NO yield from N₂O with wall loss of atomic oxygen: solution key

QUESTION

A quartz batch tube holding oxidised silicon wafers is filled with pure N₂O at atmospheric pressure and closed. The hot gas decomposes and forms NO, the reagent intended for oxynitridation of the oxide. Oxygen atoms are the intermediate, and some of them are lost at the walls. Find the NO concentration as a function of the N₂O that remains. Then evaluate it for a tube whose pressure has been read.

Symbols. All concentrations are numbers of particles per volume: x for N₂O, o for atomic oxygen, n for NO. The values at the start are x = x₀ and n = 0.

Premises.

P1. Volume and temperature are constant, the composition is uniform across the tube, and the gas is ideal. Concentrations therefore change through reactions alone.

P2. Four steps take place, with these numbers of events per volume and time:

(i) N₂O → N₂ + O, rate k₁x
(ii) O + N₂O → 2 NO, rate bKxo
(iii) O + N₂O → N₂ + O₂, rate (1 − b)Kxo
(iv) O → ½ O₂ at the walls, rate kw·o

K is the total constant for attack of O on N₂O, and b is the fraction of attacks that form NO. One such attack gives two NO molecules. "Walls" covers all solid surfaces in the tube, wafers included. K, b and kw are positive constants.

P3. All other reactions are left out, including any that consume NO. The exchange of gas with the oxide films is set to zero.

P4. Atomic oxygen is in a steady state: do/dt is set to zero in its balance. The start is the moment at which this state has been reached, and the gas is then taken as pure N₂O apart from the O atoms.

(a) STEADY-STATE CONCENTRATION OF O

Step (i) makes one O atom per event. Steps (ii), (iii) and (iv) each remove one. The rates of (ii) and (iii) add up to Kxo, so

do/dt = k₁x − Kxo − kw·o.

With do/dt = 0 this gives

o = k₁x / (Kx + kw).     (1)

(b) RATES OF N₂O LOSS AND NO FORMATION

N₂O disappears in two ways, by its own decomposition and by attack of O:

dx/dt = −k₁x − Kxo.

Inserting (1) gives

dx/dt = −k₁x [1 + Kx/(Kx + kw)]
      = −k₁x (2Kx + kw)/(Kx + kw).     (2)

The 2 in front of Kx arises because an O atom that attacks N₂O destroys a second molecule after the one it came from.

NO is formed in step (ii), two molecules per event:

dn/dt = 2bKxo = 2bK k₁x² / (Kx + kw).     (3)

(c) ELIMINATION OF TIME AND INTEGRATION

By (2), x falls steadily as long as k₁ and x are positive, so x can replace time as the variable. Dividing (3) by (2), the factors k₁x and (Kx + kw) cancel:

dn/dx = −2bKx / (2Kx + kw).     (4)

The decomposition constant k₁ has dropped out. Equation (4) therefore also holds when k₁ changes during the run, for instance with the pressure.

To integrate, write the numerator as 2Kx = (2Kx + kw) − kw:

dn/dx = −b [1 − kw/(2Kx + kw)].

Let y be the integration variable for the N₂O concentration. Since n = 0 at y = x₀,

n = b ∫ from x to x₀ of [1 − kw/(2Ky + kw)] dy.

The first term gives x₀ − x. For the second, an antiderivative of kw/(2Ky + kw) is (kw/2K) ln(2Ky + kw), because differentiating the logarithm yields a factor 2K. Hence

n = b { x₀ − x − (kw/2K) ln[(2Kx₀ + kw)/(2Kx + kw)] }.     (5)

This is the required result. The prefactor kw/2K means kw divided by 2K. It is a concentration, as the other terms in the braces are.

(d) CHECK BY COUNTING ATOMS

Let W be the number of O atoms per volume lost at the walls since the start. Then dW/dt = kw·o. Dividing by (2) and using (1),

dW/dx = −kw/(2Kx + kw),

and with W = 0 at x = x₀,

W = (kw/2K) ln[(2Kx₀ + kw)/(2Kx + kw)].     (6)

The logarithmic term in (5) is thus the number of O atoms that the walls have taken, per volume of gas.

Now count events. Let D be the number of decompositions and A the number of attacks, both per volume. Each event consumes one N₂O, so

D + A = x₀ − x.

In the steady state each O atom formed is used in an attack or at the wall, so

D = A + W.

Subtracting W from the first relation and inserting the second gives 2A = x₀ − x − W. A fraction b of the attacks yields two NO each, so

n = 2bA = b(x₀ − x − W).

With (6) this is (5) again. The count also explains why the prefactor is b and not 2b: without wall loss, two N₂O molecules are consumed for each attack.

(e) LIMITS AND DEPENDENCE ON THE WALLS

Weak wall loss. For kw → 0 at fixed x > 0, the logarithm tends to the finite value ln(x₀/x), while its prefactor tends to zero. Therefore

n → b(x₀ − x).     (7)

Strong wall loss. For kw → ∞, use ln(1 + z) = z − z²/2 + … with z = 2Kx₀/kw and z = 2Kx/kw. The logarithm in (5) becomes

2K(x₀ − x)/kw − 2K²(x₀² − x²)/kw² + …

Multiplication by kw/2K gives x₀ − x − K(x₀² − x²)/kw + …, and the terms x₀ − x cancel in (5). What remains to leading order is

n → bK(x₀² − x²)/kw.     (8)

The yield then falls as 1/kw.

Complete conversion. Setting x = 0 in (5) gives

n = b { x₀ − (kw/2K) ln(1 + 2Kx₀/kw) }.     (9)

Direction of the effect. The integrand 2Ky/(2Ky + kw) lies between 0 and 1 and decreases when kw increases. For x < x₀, wall loss therefore lowers n at given x, and n stays between 0 and b(x₀ − x).

Yield during the run. By (4), the NO formed per N₂O consumed at a given moment is

−dn/dx = b · 2Kx/(2Kx + kw).

This falls as N₂O is used up, and it has dropped to b/2 when x = kw/2K. The walls thus take a growing share of the O atoms towards the end of the run.

(f) HOW x FOLLOWS FROM THE PRESSURE, AND THE TIME NEEDED

Pressure. Let M be the total concentration of N₂O, NO, N₂ and O₂. Step (i) replaces one N₂O by one N₂ and leaves M unchanged, as the O atom is not counted in M. Steps (ii) and (iii) each replace one counted molecule by two, so M rises by one. Step (iv) adds half a molecule. Hence

dM/dt = Kxo + ½ kw·o.

From (a), the steady state requires k₁x = Kxo + kw·o. The N₂O loss rate is therefore

−dx/dt = k₁x + Kxo = 2Kxo + kw·o,

which is twice dM/dt. With M = x₀ at the start,

M = x₀ + ½(x₀ − x).     (10)

The branching fraction b and the wall constant kw do not appear in (10).

The O atoms add o to the total. By (1), o < k₁/K, and by (10), M ≥ x₀. Their concentration relative to M is therefore below k₁/(Kx₀). With this contribution left out, p = M kB T, where kB is the Boltzmann constant. If p₀ = x₀ kB T is the starting pressure, (10) becomes p/p₀ = 3/2 − x/(2x₀), or

x/x₀ = 3 − 2p/p₀.     (11)

Time. For this part and for part (g), k₁ is taken as constant. From (2),

k₁t = ∫ from x to x₀ of (Ky + kw) / [y(2Ky + kw)] dy.

The partial fractions are

(Ky + kw) / [y(2Ky + kw)] = 1/y − K/(2Ky + kw),

as is confirmed by the common numerator 2Ky + kw − Ky = Ky + kw. Integration gives

k₁t = ln(x₀/x) − ½ ln[(2Kx₀ + kw)/(2Kx + kw)].     (12)

(g) CONSISTENCY OF THE STEADY STATE

The solution itself implies a slow change of o, which must be small compared with the production rate k₁x. From (1),

do/dx = k₁kw/(Kx + kw)².

Multiplying by the size of dx/dt from (2) and dividing by k₁x gives

|do/dt|/(k₁x) = k₁kw(2Kx + kw)/(Kx + kw)³.

Because kw ≤ Kx + kw and 2Kx + kw ≤ 2(Kx + kw),

|do/dt|/(k₁x) ≤ 2k₁/(Kx + kw).     (13)

This bound grows as x falls, so its value at the end of a run covers the whole run.

(h) NUMERICAL ILLUSTRATION

Data. The quartz tube is filled to p₀ = 1 atm at T = 1000 K and closed. Later the pressure reads p = 1.45 atm at the same temperature.

The rate parameters are assumed values of a model gas and a model tube:

K = 2 × 10⁻¹⁵ cm³/s
b = 0.06
kw = 100 s⁻¹
k₁ = 0.003 s⁻¹

Step 1, initial concentration. The ideal gas law gives

x₀ = p₀/(kB T) = 7.339 × 10¹⁸ cm⁻³.

Step 2, remaining N₂O. Equation (11) gives x/x₀ = 0.100, so

x = 7.339 × 10¹⁷ cm⁻³.

Step 3, wall term. The concentration that measures the wall loss is

kw/2K = 2.500 × 10¹⁶ cm⁻³.

The logarithm in (5) is 2.272. By (6), their product is the number of O atoms lost at the walls per volume of gas:

W = 5.681 × 10¹⁶ cm⁻³.

Step 4, NO concentration. Equation (5) gives

n = b(x₀ − x − W) = 3.929 × 10¹⁷ cm⁻³.

Relative to the N₂O filled in, this is n/x₀ = 5.354 percent. The share of NO in the gas at the time of the reading is n/M = 3.69 percent, and its partial pressure is n kB T = 0.0535 atm.

Step 5, effect of the walls. Without wall loss, (7) would give 3.963 × 10¹⁷ cm⁻³. The walls lower the NO yield by the fraction W/(x₀ − x) = 0.860 percent.

Step 6, wall constant for a given loss. To lower the yield by the fraction 0.1 at the same x, the wall term must satisfy W = 0.1 (x₀ − x). Write r = kw/(2Kx₀). The condition is then

r ln[(1 + r)/(x/x₀ + r)] = 0.1 (1 − x/x₀).

The left side increases with r, because it is the integral of r/(u + r) over u from x/x₀ to 1. The root is therefore unique. It is r = 0.0457, which corresponds to

kw = 1340 s⁻¹,

or 13.4 times the assumed value.

The remaining N₂O fraction x/x₀ is the variable of the plot, which shows the NO yield n/x₀ from (5) for the assumed kw and for values 10, 100 and 1000 times as large, with T = 1000 K, p₀ = 1 atm, K = 2 × 10⁻¹⁵ cm³/s and b = 0.06 held fixed. The run proceeds from right to left, and the vertical line marks the composition at the pressure reading. A larger kw lowers the yield at every x below x₀, and the two lowest curves visibly flatten towards x = 0, as the walls take a growing share of the O atoms.

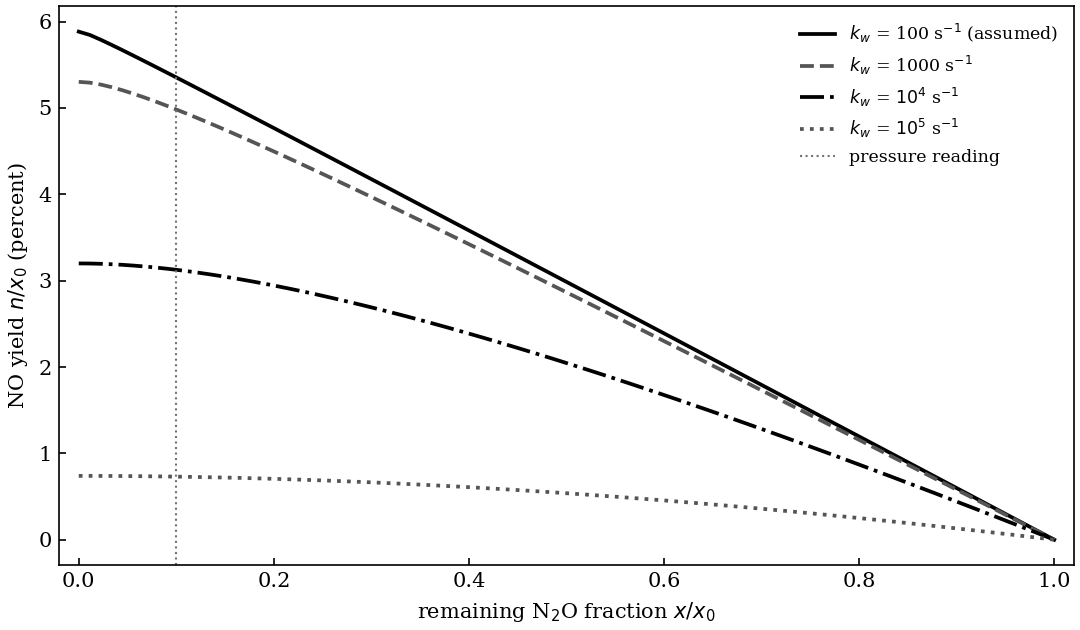

Step 7, time and consistency. Equation (12) gives t = 389 s for the run up to the reading. The bound (13), evaluated at the end of the run, is 3.8 × 10⁻⁶. The bound k₁/(Kx₀) on the relative concentration of O atoms is 2.0 × 10⁻⁷. Both are below 1/1000, so the steady state and the pressure relation are consistent with the assumed parameters.

Result for the model tube: n = 3.93 × 10¹⁷ cm⁻³ of NO, with 0.86 percent of the wall-free yield lost through removal of O atoms at the walls.